Duty-cycle penalty in the Wagner number: tin on a two-zone panel

Which current? Rectangular pulses flow for a fraction g of each period, so a mean current density iₘ requires the pulse value iₚ = iₘ/g. Current densities refer to plated area and, like the overpotential η, count positive when cathodic. Assume Tafel kinetics, η = b ln(i/i₀), with uniform exchange current density i₀ and slope b (per factor e). Assume also no depletion, no double-layer charging, no local current in the pauses, equipotential metal, an unpolarised anode and full current efficiency.

Which slope? The Wagner number is Wa = (κ/L) dη/di, with κ the bath conductivity and L the panel width. Tin grows during the pulses, so the slope b/i is taken at iₚ:

Wa_pulse = κb/(iₚL) = κbg/(iₘL) = g Wa_dc.  (1)

The smallest model. Divide the panel into two zones of equal plated area A, whose patterns leave open fractions θ₁ < θ₂. Each zone is fed through its own electrolyte column of height H and cross-section A/θₖ, giving an ohmic drop θₖHiₖ/κ. Both paths carry the same voltage:

b ln(i₁/i₀) + θ₁Hi₁/κ = b ln(i₂/i₀) + θ₂Hi₂/κ.  (2)

Its solution. Put i₁ = iₚ(1 + δ) and i₂ = iₚ(1 − δ). The zones share the same on-time, so their thickness ratio is (1 + δ)/(1 − δ). Define ℓ = (θ₁ + θ₂)H/2 and δ₀ = (θ₂ − θ₁)/(θ₁ + θ₂). In (2), i₀ cancels and ln(i₁/i₂) = 2 artanh δ. Division by 2iₚℓ/κ leaves

w artanh δ = δ₀ − δ,  w = κb/(iₚℓ) = (L/ℓ) Wa_pulse.  (3)

Thus w = g w_dc, with w_dc = κb/(iₘℓ), and the duty cycle that produces an imbalance δ is

g = (δ₀ − δ)/(w_dc artanh δ).  (4)

Why less uniform? The left side of (3) rises with δ and the right side falls, so there is one root, between 0 and δ₀. Differentiation gives

dδ/dg = −w_dc artanh δ / [1 + g w_dc/(1 − δ²)] < 0.

Lowering g therefore increases the imbalance. As g → 0, δ approaches δ₀, the purely ohmic (primary) distribution with thickness ratio θ₂/θ₁.

Numbers. Take L = 50 cm and iₘ = 10 mA/cm². The assumed model parameters are κ = 0.5 S/cm, b = 60 mV, H = 5 cm, θ₁ = 0.2 and θ₂ = 0.6. Then ℓ = 2 cm, δ₀ = 0.500 and w_dc = 1.50, and the model gives:

g | Wa_pulse | δ | thickness ratio
1 | 0.0600 | 0.198 | 1.50
0.5 | 0.0300 | 0.282 | 1.79
0.2 | 0.0120 | 0.380 | 2.23
0.1 | 0.00600 | 0.431 | 2.51

From the first row to the last, Wa falls by a factor 10 while δ grows by the smaller factor 2.17. By (4), a tolerance δ ≤ 0.25 requires g ≥ 0.653.

The imbalance climbs to the same ohmic limit δ₀ = 0.500 as g → 0, whatever the mean current: the curves show the root of (3) against g for iₘ = 5, 10 and 20 mA/cm², with κ, b and the geometry as above. Since only iₘ/g enters, halving the mean current to 5 mA/cm² halves the least admissible duty cycle to 0.326. At 20 mA/cm² even direct current misses the tolerance.

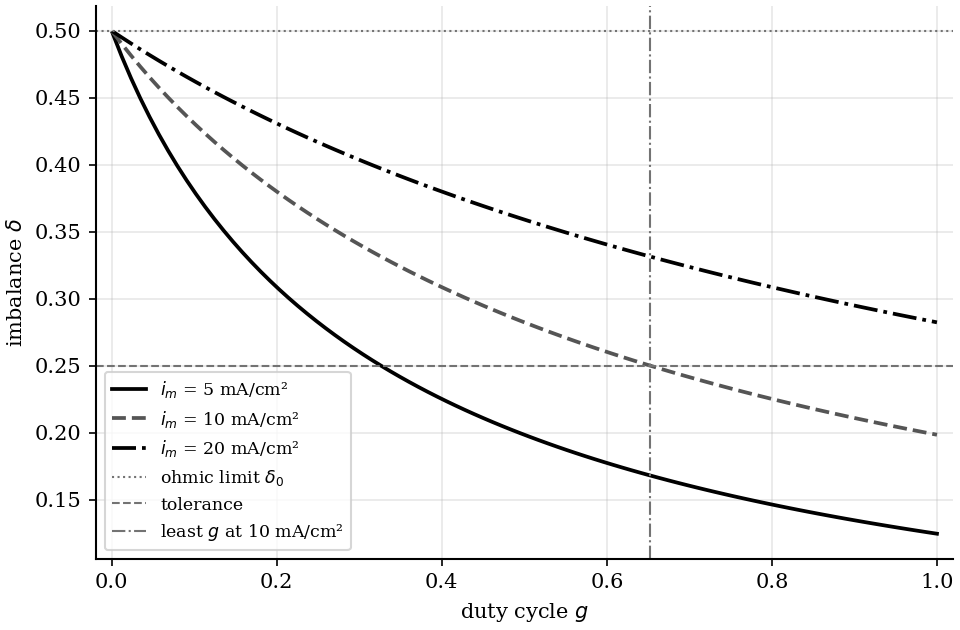

The general statement. For any cell shape with insulating walls, scale lengths by L, current density as j = i/iₚ, and electrolyte potential by iₚL/κ. The scaled potential ψ obeys Laplace's equation. On the plated surface, with the normal n pointing into the bath,

j = ∂ψ/∂n,  ψ = Wa_pulse ln j + constant,  mean of j = 1.

A shift of ψ absorbs the constant, which contains i₀. At fixed geometry, g thus enters through (1) alone, and pulsing gives the distribution of direct current at iₘ/g. Equation (3) has this same dependence and, for two zones, fixes the sign and size of the penalty.